Surface concentration of a dopant during linear oxidation

A silicon wafer, treated as semi-infinite, has the uniform dopant concentration C_b when oxidation starts at t = 0 on a bare surface. The oxide thickness is X = v t with constant growth rate v. Growth of a thickness X of oxide consumes a thickness aX of silicon, so the interface advances into the silicon at the speed u = a v. The dopant diffuses in silicon with a constant diffusivity D, does not diffuse in the oxide, and does not react or collect at the interface. The segregation coefficient is defined as m = (concentration in silicon)/(concentration in oxide), both taken at the interface, and this ratio holds at all t > 0. The depth x is measured from the moving interface into the silicon, C(x,t) is the concentration there, and C_s(t) = C(0,t).

Problem 1. The moving interface

Find the transport equation in the frame of the interface and the boundary condition at x = 0.

Solution. Let y be the depth below the original surface, fixed in the silicon lattice. In this frame Fick's second law reads ∂C/∂t = D ∂²C/∂y². The interface lies at y = u t, hence x = y − u t. The time derivative at fixed y equals ∂C/∂t − u ∂C/∂x in the variables (x,t), so that

∂C/∂t = D ∂²C/∂x² + u ∂C/∂x.

The last term describes silicon that moves towards the interface at speed u.

Per unit area and time, the interface receives the amount D ∂C/∂x from diffusion and u C_s from the silicon consumed. In the same time a thickness v of new oxide forms per unit time, and it takes up dopant at the concentration C_s/m. Since nothing collects at the interface,

D ∂C/∂x + u C_s = v C_s/m at x = 0.

With v = u/a this becomes

D ∂C/∂x = k u C_s at x = 0, where k = 1/(a m) − 1.

For a m < 1 the number k is positive: the new oxide takes up more dopant than the consumed silicon supplies, and diffusion has to deliver the difference. For a m = 1, k = 0 and the uniform profile C = C_b satisfies all conditions.

Problem 2. The Laplace transform of the surface deficit

Write the problem in dimensionless form and find the Laplace transform of 1 − C_s/C_b.

Solution. Define

ξ = u x/(2D), τ = u² t/(4D), w = 1 − C/C_b.

The square root of τ is q = (u/2)√(t/D) = (a v/2)√(t/D). Each term of the transport equation carries the factor u²/(4D), and after division by it

∂w/∂τ = ∂²w/∂ξ² + 2 ∂w/∂ξ.

The initial condition is w = 0, and w tends to 0 as ξ → ∞. The boundary condition of Problem 1 becomes

∂w/∂ξ = −2k(1 − w) at ξ = 0.

Let W(ξ,s) = ∫₀^∞ e^(−sτ) w dτ. Because w vanishes at τ = 0,

s W = W″ + 2W′,

where primes denote derivatives with respect to ξ. The trial form W = A e^(−λξ) requires λ² − 2λ = s, with the roots λ = 1 ± √(1+s). For s > 0 the lower sign gives a negative λ and a solution that grows with depth. The upper sign remains: λ = 1 + √(1+s).

The transform of the constant 1 is 1/s, so the boundary condition reads

−λA = −2k(1/s − A), or A(λ + 2k) = 2k/s.

With b = 1 + 2k, the transform of the surface deficit w_s = 1 − C_s/C_b is therefore

W(0,s) = A = 2k / { s [b + √(1+s)] }.

Problem 3. An inverse transform

Show that, for any real number g, the function

f_g(τ) = 1/√(πτ) − g e^(g²τ) erfc(g√τ)

has the Laplace transform 1/(√s + g) for s > g².

Solution. Let h(τ) = e^(g²τ) erfc(g√τ), with h(0) = 1. From d erfc(z)/dz = −(2/√π) e^(−z²) it follows that

dh/dτ = g² h − g/√(πτ).

The transform of 1/√(πτ) is 1/√s. If H(s) is the transform of h, then

sH − 1 = g²H − g/√s,

and therefore

H = (1 − g/√s)/(s − g²) = 1/[√s(√s + g)].

The transform of f_g is

1/√s − gH = 1/√s − g/[√s(√s + g)] = 1/(√s + g).

The sign of g was not used, so the pair also holds for negative g.

Problem 4. The surface concentration at any time

Invert the transform of Problem 2.

Solution. Take k ≠ 0 first and put r = √(1+s), so that s = (r − 1)(r + 1). Partial fractions give

1/[(r − 1)(r + 1)(r + b)] = 1/[4(1+k)(r − 1)] − 1/[4k(r + 1)] + 1/[4k(1+k)(r + b)].

The coefficients follow from b + 1 = 2(1+k), b − 1 = 2k and b² − 1 = 4k(1+k). Multiplication by 2k yields

W(0,s) = [k/(2(1+k))]/(r − 1) − (1/2)/(r + 1) + [1/(2(1+k))]/(r + b).

Replacing s by s + 1 in a transform multiplies the original function by e^(−τ). Problem 3, with g = −1, 1 and b, then gives

w_s = e^(−τ) { [k/(2(1+k))] f₋₁ − (1/2) f₁ + [1/(2(1+k))] f_b }.

The terms in 1/√(πτ) cancel, because their coefficients add up to [k − (1+k) + 1]/(2(1+k)) = 0. In the first two remaining terms the factor e^(−τ) cancels e^(g²τ), since g² = 1. In the third, the exponent is (b² − 1)τ = 4k(1+k)q². With √τ = q the result is

C_s/C_b = 1 − [k/(2(1+k))] erfc(−q) − (1/2) erfc(q) + [(1+2k)/(2(1+k))] exp[4k(1+k)q²] erfc[(1+2k)q],

k = 1/(a m) − 1, q = (a v/2)√(t/D).

For k = 0 the right-hand side equals 1, in agreement with the uniform solution found in Problem 1. The formula thus covers every positive value of a m.

Problem 5. Start, direction and limit

For k > 0, find the behaviour at small q, show that C_s falls steadily, and find its limit at long times.

Solution. Since w_s(0) = 0, the transform of dw_s/dτ is sW(0,s) = 2k/[b + √(1+s)]. Problem 3 and the shift by 1 give its original function at once:

dw_s/dτ = 2k e^(−τ) f_b(τ).

With d/dq = 2q d/dτ this means

d(C_s/C_b)/dq = −4k e^(−q²) [1/√π − b q e^(b²q²) erfc(bq)].

Expansion of the right-hand side to first order in q, followed by integration from q = 0, yields

C_s/C_b = 1 − 4kq/√π + 2k(1+2k)q² + O(q³).

The initial fall is proportional to √t.

For the direction, use the bound, valid for z > 0,

erfc(z) = (2/√π)∫_z^∞ e^(−y²) dy < (2/√π)∫_z^∞ (y/z) e^(−y²) dy = e^(−z²)/(z√π).

With z = bq it makes the square bracket in the derivative positive. Hence C_s decreases at all q > 0.

The same bound shows that the last term of the result in Problem 4 is smaller than e^(−q²)/[2(1+k)q√π], which vanishes as q → ∞. There erfc(q) → 0 and erfc(−q) → 2, so that

C_s/C_b → 1 − k/(1+k) = 1/(1+k) = a m.

The new oxide then contains the concentration C_s/m = a C_b. This is the balance of a steady state: the dopant from a thickness a of silicon is spread over a unit thickness of oxide.

Problem 6. Boron in the first minutes of steam oxidation

Uniformly boron-doped silicon is oxidised in steam at 900 °C, with m = 0.3. Use a model with the assumed parameters a = 0.44, v = 0.04 nm/s and D = 10⁻¹⁵ cm²/s, all constant. Find C_s/C_b after 60, 120 and 300 s, the concentration C_ox in the oxide formed at these moments, and the time at which C_s exceeds its limit by one tenth of that limit.

Solution. The interface advances at u = a v = 0.0176 nm/s. The segregation parameter is k = 1/(a m) − 1 = 6.58, which is positive, so boron is depleted at the surface.

At t = 300 s, q = (u/2)√(t/D) = 0.482. The terms of the formula, in their order, are

C_s/C_b = 1 − 0.6530 − 0.2477 + 0.06060 = 0.160.

The same steps at the other times, together with X = v t and C_ox = C_s/m, give:

t = 60 s: X = 2.40 nm, q = 0.216, C_s/C_b = 0.239, C_ox/C_b = 0.797
t = 120 s: X = 4.80 nm, q = 0.305, C_s/C_b = 0.197, C_ox/C_b = 0.655
t = 300 s: X = 12 nm, q = 0.482, C_s/C_b = 0.160, C_ox/C_b = 0.533

The limits at long times are C_s/C_b = a m = 0.132 and C_ox/C_b = a = 0.44. At 300 s the surface concentration still lies 21.1 percent above its limit.

The first-order form 1 − 4kq/√π cannot replace the full formula here. At 60 s the term 4kq/√π is 3.20, which is larger than 1 and would make the concentration negative.

For the last question, set C_s/C_b = (11/10) a m. Because C_s falls steadily, this equation has one root, q = 0.659. The time follows from the definition of q:

t = 4Dq²/u² = 561 s,

when the oxide is 22.4 nm thick. In this model the surface is therefore still in its transient throughout the first 300 s, if the transient is taken to end at one tenth above the limit.

The plot below shows C_s/C_b from the full formula against the oxidation time, on a logarithmic time axis, for m = 0.3, a = 0.44, v = 0.04 nm/s and D = 10⁻¹⁵ cm²/s. Most of the fall is over by 60 s, where C_s/C_b is 0.239, but the remaining approach to the limit a m = 0.132 extends over many minutes.

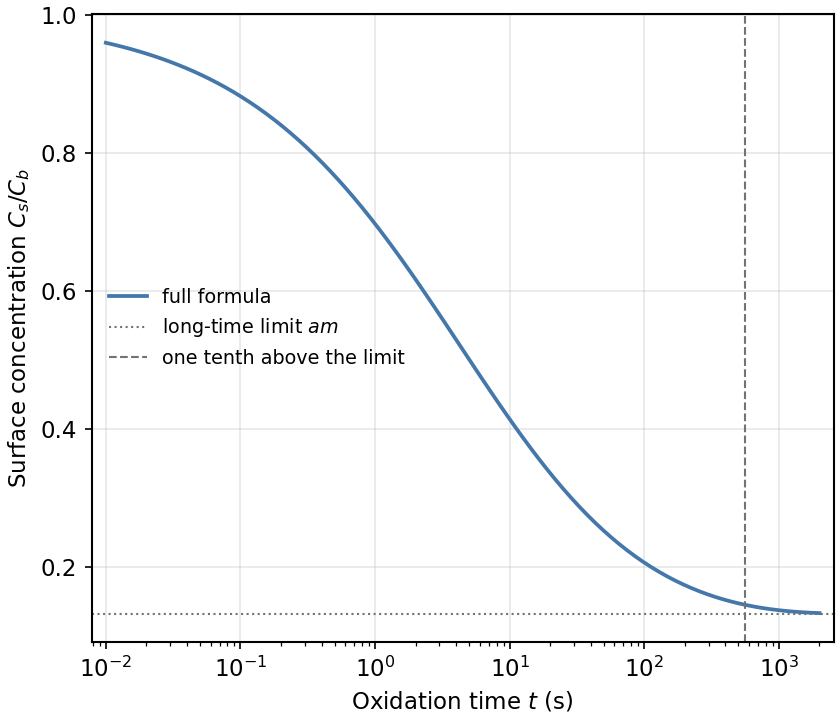

Since boron does not move in the model oxide, each layer keeps the concentration with which it formed. The layer at distance z from the free oxide surface formed at t = z/v, so its concentration is C_s(z/v)/m. The values of C_ox listed above are thus also points of the final oxide profile, at the distances z = X in the same lines.